# Fermion–dimer scattering and the Pauli suppression of dimer relaxation

Two fermions of different kinds with a large positive scattering length $a$ form a weakly bound dimer. A third atom of either kind is identical to one of the dimer's atoms, so the wave function must change sign when the two are exchanged. We derive two consequences of that sign: the repulsion found in the Born approximation for collisions of dimers, and the power of $a$ with which collisions drive dimers into deeply bound states. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and notation

There are two species of fermions, A of mass $M$ and B of mass $m$, each in a single internal state. For $M=m$ they may be two spin states of one kind of atom.

1. The atoms move nonrelativistically in free three-dimensional space. Identical atoms do not interact. An A and a B interact through a contact potential with scattering length $a>0$.
2. The collision energy tends to zero, so the incoming wave has no orbital angular momentum.
3. The contact description holds unless three atoms meet within a region of size $R_e\ll a$. There two of them can form a deeply bound molecule, which shares the released energy with the third. This three-atom process is called **relaxation**. The dynamics inside the region is rotationally invariant, independent of $a$, and not tuned to a three-body resonance.
4. No bound state lies at the collision threshold, and two dimers at rest lack the energy to form a weakly bound trimer and a free atom. The short-distance amplitudes of Section 7 are finite, and nonzero unless a symmetry forbids them.
5. Both $M/m$ and $m/M$ lie below the critical value found in Section 6.

We write the three-body formulas for the system AAB; those for ABB follow by interchanging $M$ and $m$. The reduced masses of the pair and of the atom–dimer system are

$$\mu=\frac{Mm}{M+m},\qquad \mu_3=\frac{M(M+m)}{2M+m}.$$

The mass ratio enters through an angle $\theta$ between $0$ and $\pi/2$:

$$u=\sin\theta=\frac{M}{M+m},\qquad c=\cos\theta,\qquad c^2=1-u^2=\frac{\mu}{\mu_3}.\tag{1}$$

Equal masses give $\theta=\pi/6$ and $c^2=3/4$. We abbreviate $\kappa=1/a$ and $\int_{\mathbf k}=\int d^3k/(2\pi)^3$.

## 2. The dimer

The contact potential has a constant matrix element $g$ between relative wave vectors below a cutoff $\Lambda$, which is sent to infinity at the end. At zero energy the Lippmann–Schwinger equation gives $1/T=1/g+(2\mu/\hbar^2)\int_{\mathbf k}k^{-2}$, and the scattering length is defined by $T=2\pi\hbar^2a/\mu$. Hence

$$-\frac{\hbar^2}{2\mu g}=\int_{\mathbf k}\frac1{k^2}-\frac{\kappa}{4\pi}.\tag{2}$$

The integral equals $\Lambda/2\pi^2$, so $g\to0$ as $\Lambda\to\infty$. The cutoff drops out through the convergent difference

$$\int_{\mathbf k}\left(\frac1{k^2}-\frac1{k^2+K^2}\right)=\frac1{2\pi^2}\int_0^\infty\frac{K^2\,dk}{k^2+K^2}=\frac{K}{4\pi}.\tag{3}$$

A bound state of energy $-\hbar^2K^2/2\mu$ obeys $(k^2+K^2)\,w(k)=-(2\mu g/\hbar^2)\int_{\mathbf q}w(q)$. The right side is a constant, so $w\propto1/(k^2+K^2)$. Putting this back and using (2) and (3) gives $K=\kappa$. The binding energy and the normalized wave function are

$$\varepsilon=\frac{\hbar^2\kappa^2}{2\mu},\qquad w(k)=\frac{\sqrt{8\pi\kappa}}{k^2+\kappa^2},\qquad \phi_d(r)=\sqrt{\frac{\kappa}{2\pi}}\,\frac{e^{-\kappa r}}{r}.\tag{4}$$

At small $r$ this function is proportional to $1/r-1/a$. That behaviour, imposed whenever an A approaches a B, is the Bethe–Peierls condition, the coordinate form of the contact potential.

## 3. An atom and a dimer

### The integral equation

In the centre-of-mass frame give the two A atoms the wave vectors $\mathbf k$ and $\mathbf p$, and B the wave vector $-\mathbf k-\mathbf p$. The kinetic energy is $(\hbar^2/2\mu)(k^2+p^2+2u\,\mathbf k\cdot\mathbf p)$, and the total energy at threshold is $-\varepsilon$. Their difference is $\hbar^2D/2\mu$, with

$$D=\kappa^2+k^2+p^2+2u\,\mathbf k\cdot\mathbf p=(\mathbf k+u\mathbf p)^2+K_p^2,\qquad K_p=\sqrt{\kappa^2+c^2p^2}.$$

> **Predict.** The wave function $\psi(\mathbf k,\mathbf p)$ depends on two vectors, and there are two interacting pairs. How many unknown functions remain once the contact form and the Pauli principle are used, and on how many vectors do they depend?

One function of one vector remains. The interaction of the first A with B leaves $\mathbf p$ unchanged and integrates over $\mathbf k$, producing

$$F(\mathbf p)=-\frac{2\mu g}{\hbar^2}\int_{\mathbf k}\psi(\mathbf k,\mathbf p).$$

Because $\psi(\mathbf k,\mathbf p)=-\psi(\mathbf p,\mathbf k)$, the interaction of the second A with B produces $-F(\mathbf k)$. The Schrödinger equation therefore reads

$$\psi(\mathbf k,\mathbf p)=\frac{F(\mathbf p)-F(\mathbf k)}{D}.\tag{5}$$

Insert (5) into the definition of $F$:

$$-\frac{\hbar^2}{2\mu g}F(\mathbf p)=F(\mathbf p)\int_{\mathbf k}\frac1D-\int_{\mathbf k}\frac{F(\mathbf k)}{D}.$$

In the first integral change to the relative wave vector $\mathbf k+u\mathbf p$ of the pair. Equations (2) and (3) then cancel the cutoff and leave the Skorniakov–Ter-Martirosian (STM) equation,

$$\frac{K_p-\kappa}{4\pi}\,F(\mathbf p)+\int_{\mathbf k}\frac{F(\mathbf k)}{D}=0.\tag{6}$$

The integral describes the transfer of B from one A to the other. Its sign comes from the minus sign in (5).

### The scattering solution

The Fourier transform of $F$ is the wave of the free atom relative to the centre of mass of the pair. At a large distance $d$ it must behave as $1-a_{ad}/d$, which defines the atom–dimer scattering length $a_{ad}$. The transform of $1/d$ is $4\pi/p^2$, so we write

$$F(\mathbf p)=(2\pi)^3\delta(\mathbf p)-\frac{4\pi f(p)}{p^2},\qquad f(0)=a_{ad}.$$

The delta function drops out of the first term of (6), because $K_0=\kappa$. In the integral it gives $1/(\kappa^2+p^2)$. For the rest we use $(K_p-\kappa)/p^2=c^2/(K_p+\kappa)$ and the average of $1/D$ over the angle between $\mathbf k$ and $\mathbf p$,

$$L(p,k)=\frac1{4upk}\ln\frac{\kappa^2+p^2+k^2+2upk}{\kappa^2+p^2+k^2-2upk}.$$

The result is a one-dimensional integral equation:

$$\frac{c^2f(p)}{\kappa+K_p}=\frac1{\kappa^2+p^2}-\frac2\pi\int_0^\infty L(p,k)\,f(k)\,dk.\tag{7}$$

> **Predict.** The Born approximation keeps a single transfer of B, which means dropping the integral in (7). The potential between A and B is attractive. Is the Born scattering length negative?

It is positive. At $p=0$ the left side is $c^2f(0)/2\kappa$ and the source is $1/\kappa^2$, so

$$a_{ad}^{\rm Born}=\frac{2a}{c^2},\qquad a_{ad}^{\rm Born}=\frac83\,a\quad\text{for }M=m.\tag{8}$$

A plus sign in (5) would have reversed this result. The positive sign of the Born term is therefore an effect of Fermi statistics.

### All orders

> **Predict.** Let B be infinitely heavy, so that the two A atoms move independently around a fixed centre. What must $a_{ad}$ be? Does (8) give that value?

The incoming atom scatters from the fixed centre alone, so $a_{ad}=a$, whereas (8) gives $2a$. The full equation repairs this. For $u\to0$ the kernel becomes $1/(K_p^2+k^2)$, and the trial function $f=\kappa/(\kappa^2+p^2)=\kappa/K_p^2$ turns the right side of (7) into

$$\frac1{K_p^2}-\frac1{K_p(K_p+\kappa)}=\frac{\kappa}{K_p^2(K_p+\kappa)}.$$

This equals the left side, and $f(0)=a$.

For other mass ratios we solve (7) numerically. Measure lengths in units of $a$, substitute $k=\sinh t$, and apply the midpoint rule with step $h$. The nodes are $k_j=\sinh[(j+\tfrac12)h]$ and the weights are $\omega_j=h\cosh[(j+\tfrac12)h]$, for $j=0,\dots,N-1$. Equation (7) becomes the linear system

$$\sum_j\left[\frac{c^2\,\delta_{ij}}{1+\sqrt{1+c^2k_i^2}}+\frac2\pi\,\omega_jL(k_i,k_j)\right]f_j=\frac1{1+k_i^2}.\tag{9}$$

Since $L(0,k)=1/(1+k^2)$, equation (7) at $p=0$ then yields

$$\frac{a_{ad}}{a}=\frac2{c^2}\left[1-\frac2\pi\sum_j\frac{\omega_jf_j}{1+k_j^2}\right].\tag{10}$$

For equal masses, with $N=30$ and $h=1/4$, the result is

**$a_{ad}/a$ = 1.18.**

A coarser and shorter grid, $N=20$ and $h=1/3$, agrees to better than one part in a thousand. The Born value (8) is more than twice as large, so the repeated transfers remove over half of it.

## 4. Two dimers in the Born approximation

Put the atoms in a box of volume $V\gg a^3$. Let $P_{\mathbf k}^\dagger$ create an A with wave vector $\mathbf k$ and a B with $-\mathbf k$, with kinetic energy $e_k=\hbar^2k^2/2\mu$. A dimer at rest is $\sum_{\mathbf k}w_kP_{\mathbf k}^\dagger|0\rangle$, where $w_k=w(k)/\sqrt V$ and $\sum w_k^2=1$. With $S=\sum w_k$, its Schrödinger equation is

$$\frac gV\,S=-(e_k+\varepsilon)\,w_k.\tag{11}$$

The Born approximation takes the mean energy of two undistorted dimers.

> **Predict.** The coupling $g$ vanishes as the cutoff is removed. Can this mean energy still differ from $-2\varepsilon$?

It can, because $(P_{\mathbf k}^\dagger)^2=0$: each dimer blocks states that the other uses for binding. The two-dimer state is

$$|2\rangle=\sum_{\mathbf k\ne\mathbf q}w_kw_q\,P_{\mathbf k}^\dagger P_{\mathbf q}^\dagger|0\rangle,\qquad\langle2|2\rangle=2\Big(1-\sum w_k^4\Big).$$

Each pair of occupied states appears with amplitude $2w_kw_q$. The kinetic and potential energies are therefore

$$\langle2|H_{\rm kin}|2\rangle=4\sum e_kw_k^2(1-w_k^2),\qquad\langle2|U|2\rangle=\frac{4g}{V}\sum w_k^2(S-w_k)^2.$$

In the second sum one pair stays in $\mathbf k$ while the other scatters, and the blocked state is missing from $S$. Terms of order $g/V$ that contain no factor $S$ vanish with $g$. These are the collisions between atoms of different pairs, already omitted, and the $w_k^4$ term of the expanded square.

By (11), the other two terms of that square obey $(g/V)S^2=-\sum(e_k+\varepsilon)w_k^2$ and $-2(g/V)S\sum w_k^3=2\sum(e_k+\varepsilon)w_k^4$. Adding all the pieces gives $\langle2|H+2\varepsilon|2\rangle=4\sum(e_k+\varepsilon)w_k^4$. Since $\sum w_k^4$ is of order $a^3/V$, the norm tends to 2, and the energy shift is

$$\Delta E=2\sum(e_k+\varepsilon)w_k^4=\frac{\hbar^2}{\mu V}\int_{\mathbf k}\frac{64\pi^2\kappa^2}{(k^2+\kappa^2)^3}=\frac{2\pi\hbar^2a}{\mu V}.$$

Two identical bosons of mass $M+m$ and scattering length $a_{dd}$, both at rest, have the first-order shift $4\pi\hbar^2a_{dd}/[(M+m)V]$. Equating the two shifts gives

$$a_{dd}^{\rm Born}=\frac{M+m}{2\mu}\,a,\qquad a_{dd}^{\rm Born}=2a\quad\text{for }M=m.\tag{12}$$

Like (8), this is the first-order term and not the scattering length itself, which requires the solution of the four-body problem. The relaxation law below needs neither value. It rests on the fact that $a$ is the single length of the contact problem.

## 5. Three atoms at short distance

Relaxation depends on the wave function where three atoms are close together. Label the A atoms 1 and 2. Let $\mathbf r=\mathbf r_1-\mathbf r_B$, and let $c\boldsymbol\rho$ be the position of atom 2 relative to the centre of mass of atom 1 and B. By (1), the kinetic energy is then $-(\hbar^2/2\mu)(\nabla_r^2+\nabla_\rho^2)$. Exchanging atoms 1 and 2 gives

$$\mathbf r'=\mathbf r\sin\theta+\boldsymbol\rho\cos\theta,\qquad\boldsymbol\rho'=\mathbf r\cos\theta-\boldsymbol\rho\sin\theta.\tag{13}$$

This transformation preserves the hyperradius $R=\sqrt{r^2+\rho^2}$, which measures the size of the triple. Define an angle $\beta$ by $r=R\cos\beta$ and $\rho=R\sin\beta$.

> **Predict.** In the range $R_e\ll R\ll a$, which length is left in the problem? What form must the dependence on $R$ take?

No length is left. The energy $\varepsilon$ is smaller than the kinetic scale $\hbar^2/2\mu R^2$ by $(R/a)^2$, and the term $1/a$ in the Bethe–Peierls condition is smaller than $1/R$ by $R/a$. To leading order the problem is scale invariant, and its solutions are powers of $R$.

The contact potential acts on the s wave of a pair, so the angular momentum $\ell$ of the triple is carried by $\boldsymbol\rho$. The antisymmetric form is

$$\Psi=R^s\left[\frac{\varphi(\beta)}{r\rho}\,Y_{\ell m}(\hat{\boldsymbol\rho})-\frac{\varphi(\beta')}{r'\rho'}\,Y_{\ell m}(\hat{\boldsymbol\rho}')\right]\propto R^{s-2}.\tag{14}$$

Away from contact each term must solve Laplace's equation, which means $[\partial_r^2+\partial_\rho^2-\ell(\ell+1)/\rho^2]\,R^s\varphi=0$. In the polar coordinates $R$ and $\beta$ this becomes

$$-\varphi''+\frac{\ell(\ell+1)}{\sin^2\beta}\,\varphi=s^2\varphi,\qquad\varphi(0)=0,\tag{15}$$

where the condition at $\beta=0$ keeps $\Psi$ finite at $\rho=0$. Substitution confirms the solutions

$$\varphi_0=\sin s\beta,\qquad\varphi_1=\sin s\beta\,\cot\beta-s\cos s\beta$$

for $\ell=0$ and $\ell=1$.

> **Predict.** Let $r\to0$ in (13). What do $\beta'$ and the direction of $\boldsymbol\rho'$ become, and how does the exchange term depend on $\ell$?

The limits are $r'=\rho\cos\theta$ and $\boldsymbol\rho'=-\boldsymbol\rho\sin\theta$. Thus $\beta'=\theta$, and the reversed direction supplies a factor $(-1)^\ell$. In the direct term $\beta=\pi/2-r/\rho$ to first order in $r$, so

$$\Psi\to\rho^{s-2}\,Y_{\ell m}\left[\frac\rho r\,\varphi(\pi/2)-\varphi'(\pi/2)-(-1)^\ell\,\frac{2\varphi(\theta)}{\sin2\theta}\right].$$

With $1/a$ dropped, the Bethe–Peierls condition forbids a term independent of $r$. Hence

$$\varphi'(\pi/2)+(-1)^\ell\,\frac{2\varphi(\theta)}{\sin2\theta}=0.\tag{16}$$

Inserting $\varphi_0$ and $\varphi_1$ gives the equations for the exponents:

$$\ell=0:\quad s\cos\frac{\pi s}2+\frac{2\sin s\theta}{\sin2\theta}=0,\tag{17}$$

$$\ell=1:\quad(s^2-1)\sin\frac{\pi s}2-\frac{2\,(\sin s\theta\,\cot\theta-s\cos s\theta)}{\sin2\theta}=0.\tag{18}$$

Solutions with no $1/r$ singularity are not of the form (14). They are harmonic polynomials that vanish at both $\mathbf r=0$ and $\mathbf r'=0$, so their degree $s-2$ is at least 2. They have $s\ge4$, above every root used below.

## 6. Which root matters

The smallest $s$ gives the largest wave function at small $R$.

> **Predict.** Equation (17) is satisfied by $s=2$ for every mass ratio, and (18) by $s=1$. Do these roots describe states?

Not by themselves. For $\ell=0$ and $s=2$, both terms in (14) equal the same constant and cancel, so we discard this root. For $\ell=1$ and $s=1$, the function $\varphi_1$ vanishes identically, as both functions do at $s=0$. These zeros come from the normalization, and we remove them by dividing (17) by $s$ and (18) by $s(s^2-1)$. The value $s=1$ then survives only at a mass ratio for which it is a multiple root of (18). We call the lowest remaining roots $s_0$ and $s_1$.

**The case $\ell=0$.** Divide (17) by $s$. For $0<s<2$ the second term exceeds 1, because $\sin x/x$ decreases between $0$ and $\pi$, while the first term is at least $-1$. For imaginary $s$ both terms are positive. Hence $s_0>2$.

Without the exchange term the equation would be $\cos(\pi s/2)=0$, with lowest root $s=1$. If the A atoms were bosons, the exchange term would change sign. The left side divided by $s$ would then be negative at $s=0$ and positive at large imaginary $s$, so an imaginary root would exist, for which $|R^s|$ does not decrease at all as $R\to0$. The large value of $s_0$ is thus due to the Pauli principle.

**The cases $\ell\ge1$.** Write $y=\varphi'/\varphi$. Condition (16) becomes

$$Q\equiv y(\pi/2)\,\exp\int_\theta^{\pi/2}y\,d\beta=(-1)^{\ell+1}\frac2{\sin2\theta}.$$

By Sturm's comparison theorem applied to (15), $y$ rises when $\ell$ is increased or $s^2$ is decreased, provided $\varphi$ has no node. For $\ell=1$ and $s=2$ we have $\varphi_1=2\sin^2\beta$, so $y=2\cot\beta\ge0$ and $Q=0$. For $s^2<4$ it follows that $Q$ is positive, rises with $\ell$, and falls as $s^2$ grows.

Even $\ell$ requires a negative $Q$ and has no root in this range. For $\ell=1$, $Q$ falls from infinity at $s^2\to-\infty$ to zero at $s^2=4$, so there is a single root. Higher odd $\ell$ have larger $Q$ and reach the required value later. Therefore $s_1$ is the lowest exponent of all, and $s_1^2<4$.

The root $s_1$ is real and positive if $Q$ at $s=0$ still exceeds $2/\sin2\theta$. In that limit $\varphi_1\propto1-\beta\cot\beta$, whose slope at $\pi/2$ is $\pi/2$, and the condition reads

$$\frac\pi4\sin2\theta>1-\theta\cot\theta.\tag{19}$$

It holds for $M/m$ below 13.6, which is the critical value of premise 5.

For equal masses, solving (17) and (18) at $\theta=\pi/6$ gives

**$s_0$ = 2.166 and $s_1$ = 1.773.**

## 7. The relaxation rate

### Flux into the short-range region

Equations (15) and (16) depend on $s^2$, so each angular function belongs to two powers, $R^{s-2}$ and $R^{-s-2}$. For $R_e\ll R\ll a$ we therefore have

$$\Psi=\frac{C}{R^2}\left(R^s+b\,R_e^{2s}R^{-s}\right)\Phi(\Omega),\tag{20}$$

where $\Phi$ is normalized over the five angles $\Omega$ of the six-dimensional space. By premise 3, the ratio of the two terms is fixed at $R\sim R_e$ and cannot involve $a$. It has the dimension of a length to the power $2s$, so we have written it as $bR_e^{2s}$. The pure number $b$ is finite because there is no resonance, and complex because atoms are lost.

The loss per unit time is the inward probability flux through a hypersphere:

$$J=-\frac\hbar\mu\,R^5\int d\Omega\;\mathrm{Im}\,(\Psi^*\partial_R\Psi)=2s\,\frac\hbar\mu\,|C|^2R_e^{2s}\,\mathrm{Im}\,b.\tag{21}$$

The squares of the two terms in (20) contribute real quantities to $\Psi^*\partial_R\Psi$. The flux comes from their cross terms and is independent of $R$.

At $R\sim a$ the second term of (20) is smaller than the first by $|b|(R_e/a)^{2s}$. To leading order in $R_e/a$, the amplitude $C$ is therefore that of the contact problem, and dimensional analysis fixes its dependence on $a$.

### Atom and dimer

Normalize the incoming wave to one dimer and unit atom density, so that $\Psi\to\phi_d(r)$ at large separation. Then $J$ equals, up to a numerical factor, the coefficient in $\dot n_d=-\alpha_{ad}\,n_an_d$, where $n_a$ and $n_d$ are the densities of atoms and dimers.

> **Predict.** With this normalization, what is the dimension of $\Psi$? Which power of $a$ must $|C|^2$ carry?

By (4), $\Psi$ has the dimension of a length to the power $-3/2$. At small $R$ it must be a pure number times $a^{-3/2}(R/a)^{s-2}\Phi$, so $|C|^2\propto a^{1-2s}$. The three atoms are the whole system, and their angular momentum is zero by premise 2. The exponent is $s_0$, and (21) gives

$$\alpha_{ad}=\eta_{ad}\,\frac{\hbar R_e}{\mu}\left(\frac{R_e}{a}\right)^{2s_0-1}.\tag{22}$$

The pure number $\eta_{ad}$ depends on the mass ratio and on $b$, but not on $a$.

### Two dimers

> **Predict.** Two dimers also collide with zero total angular momentum. Must the three atoms that meet have $\ell=0$?

They need not. The fourth atom can carry one unit of angular momentum relative to the triple, coupled with $\ell=1$ to a total of zero. The lowest exponent $s_1$ is then allowed.

The incoming wave is now a product of two dimer functions, with the dimension of a length to the power $-3$. Let $\mathbf z$ be the position of the fourth atom relative to the triple. For small $R$,

$$\Psi=a^{-3}\left(\frac Ra\right)^{s_1-2}\sum_\nu\Phi_\nu(\Omega)\,\chi_\nu(\mathbf z/a),$$

where $\nu$ runs over the three projections of $\ell=1$ and the $\chi_\nu$ are dimensionless. They decay for $z\gg a$, since by premise 4 the fourth atom cannot escape alone.

The total flux is (21) summed over $\nu$ and integrated over $\mathbf z$. The integration supplies a factor $a^3$, so $|C|^2$ is replaced by a constant times $a^{-6}\,a^{4-2s_1}\,a^3=a^{1-2s_1}$. With the convention $\dot n_d=-\alpha_{dd}\,n_d^2$,

$$\alpha_{dd}=\eta_{dd}\,\frac{\hbar R_e}{\mu}\left(\frac{R_e}{a}\right)^{2s_1-1}.\tag{23}$$

The triples AAB and ABB each contribute a term of this form, with their own $s_1$ and $\eta_{dd}$.

### The result

Under premises 1 to 5, and to leading order in $R_e/a$, relaxation obeys (22) and (23). For equal masses $\mu=m/2$, so both coefficients are proportional to $(\hbar R_e/m)(R_e/a)^{2s-1}$, with

- **atom–dimer exponent $2s_0-1$ = 3.33,**
- **dimer–dimer exponent $2s_1-1$ = 2.55.**

Both are positive: the more weakly a dimer is bound, the more slowly it relaxes. The suppression requires $s>1/2$. Setting $s=1/2$ in (18) shows that the dimer–dimer exponent vanishes at the mass ratio 12.3.

## 8. Illustration: a mixture of ⁶Li and ⁵³Cr

Atoms of ⁶Li and ⁵³Cr each contain an odd total number of electrons and nucleons, so both are fermions. We apply the model of Section 1 with the masses 6.015 amu and 52.94 amu. Their ratio, 8.80, satisfies (19), and the reduced mass is 5.40 amu.

> **Predict.** The exchange term in (16) enters with opposite signs for $\ell=0$ and $\ell=1$. If making the identical atoms heavier raises $s_0$, what happens to $s_1$? Which triple then controls the collisions of two LiCr dimers?

Equations (8), (10), (17) and (18) give the following values.

| Quantity | Li, Li, Cr | Equal masses | Cr, Cr, Li |
|---|---|---|---|
| $M/m$ | 0.114 | 1 | 8.80 |
| $\theta$ in radians | 0.102 | 0.524 | 1.12 |
| $a_{ad}^{\rm Born}/a$ | 2.02 | 2.67 | 10.3 |
| $a_{ad}/a$ | 1.01 | 1.18 | 2.16 |
| $s_0$ | 2.006 | 2.166 | 3.223 |
| $s_1$ | 1.957 | 1.773 | 0.980 |
| $2s_0-1$ | 3.01 | 3.33 | 5.45 |
| $2s_1-1$ | 2.91 | 2.55 | 0.961 |

From left to right $s_0$ rises and $s_1$ falls. The triple of two Cr atoms and one Li atom has the smallest exponent, so it controls dimer–dimer relaxation as $R_e/a\to0$.

The plot below follows the exponents $2s_0-1$ and $2s_1-1$, obtained from (17) and (18), as functions of $M/m$, with the two triples of the Li–Cr mixture marked. Both lie near 3 when the identical atoms are light, and they separate as those atoms become heavier. The atom–dimer exponent rises throughout, while the dimer–dimer exponent falls to 0.961 for Cr, Cr, Li and passes through zero at $M/m$ = 12.3, where the suppression ends.

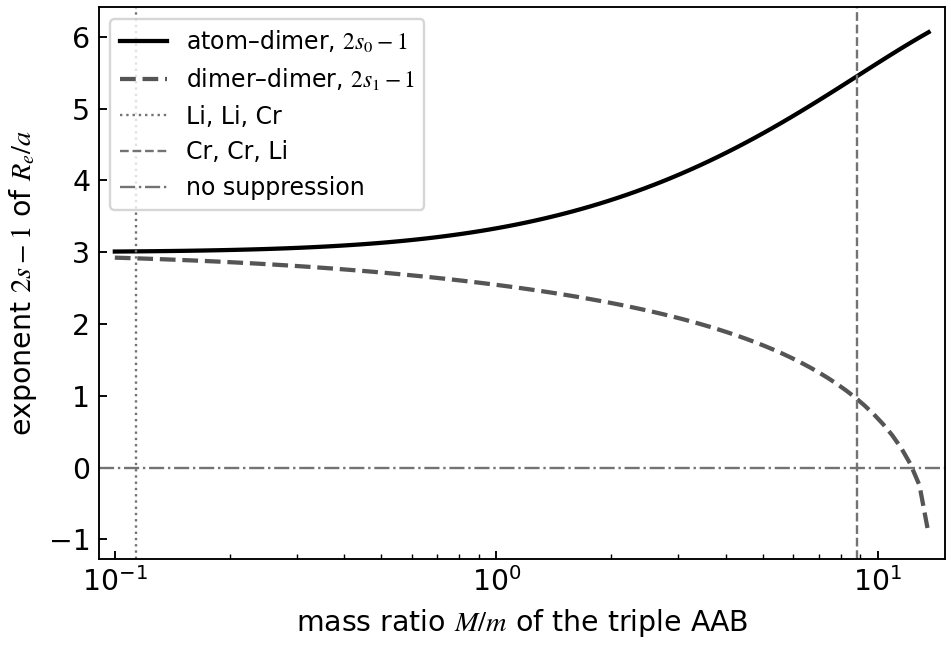

Take $a$ = 100 nm. The binding energy is then $\varepsilon/k_B$ = 4.49 × 10⁻⁶ K. A Cr atom scatters from a LiCr dimer with $a_{ad}$ = 216 nm, and a Li atom with $a_{ad}$ = 101 nm.

For the rates we assume a short-range size $R_e$ = 3 nm and assume $\eta$ = 1 in every channel, so the absolute rates belong to the model and not to the real atoms. The common scale is $\hbar R_e/\mu$ = 3.53 × 10⁻¹¹ cm³/s, and $R_e/a$ = 0.030. Equations (22) and (23) give:

| Collision | Triple | $\ell$ | Rate coefficient in cm³/s |
|---|---|---|---|
| Cr + LiCr | Cr, Cr, Li | 0 | 1.8 × 10⁻¹⁹ |
| Li + LiCr | Li, Li, Cr | 0 | 9.2 × 10⁻¹⁶ |
| LiCr + LiCr | Li, Li, Cr | 1 | 1.3 × 10⁻¹⁵ |
| LiCr + LiCr | Cr, Cr, Li | 1 | 1.2 × 10⁻¹² |

The last coefficient exceeds each of the others more than a hundredfold. In a pure dimer gas the rate equation integrates to $1/n_d(t)=1/n_d(0)+\alpha_{dd}t$, where $\alpha_{dd}$ is the sum of the last two rows. An initial density of 10¹² cm⁻³ falls to one half in 0.82 s.

The dependence on $a$ in each channel is independent of the assumed $R_e$ and $\eta$. Doubling $a$ divides the dimer–dimer coefficient by 5.84 for equal masses, but divides the dominant LiCr coefficient by the smaller factor 1.95. The same doubling divides the coefficient for Cr + LiCr by 43.6, against 10.1 for equal masses. The heavy identical pair thus strengthens the Pauli suppression in atom–dimer collisions and weakens it in dimer–dimer collisions.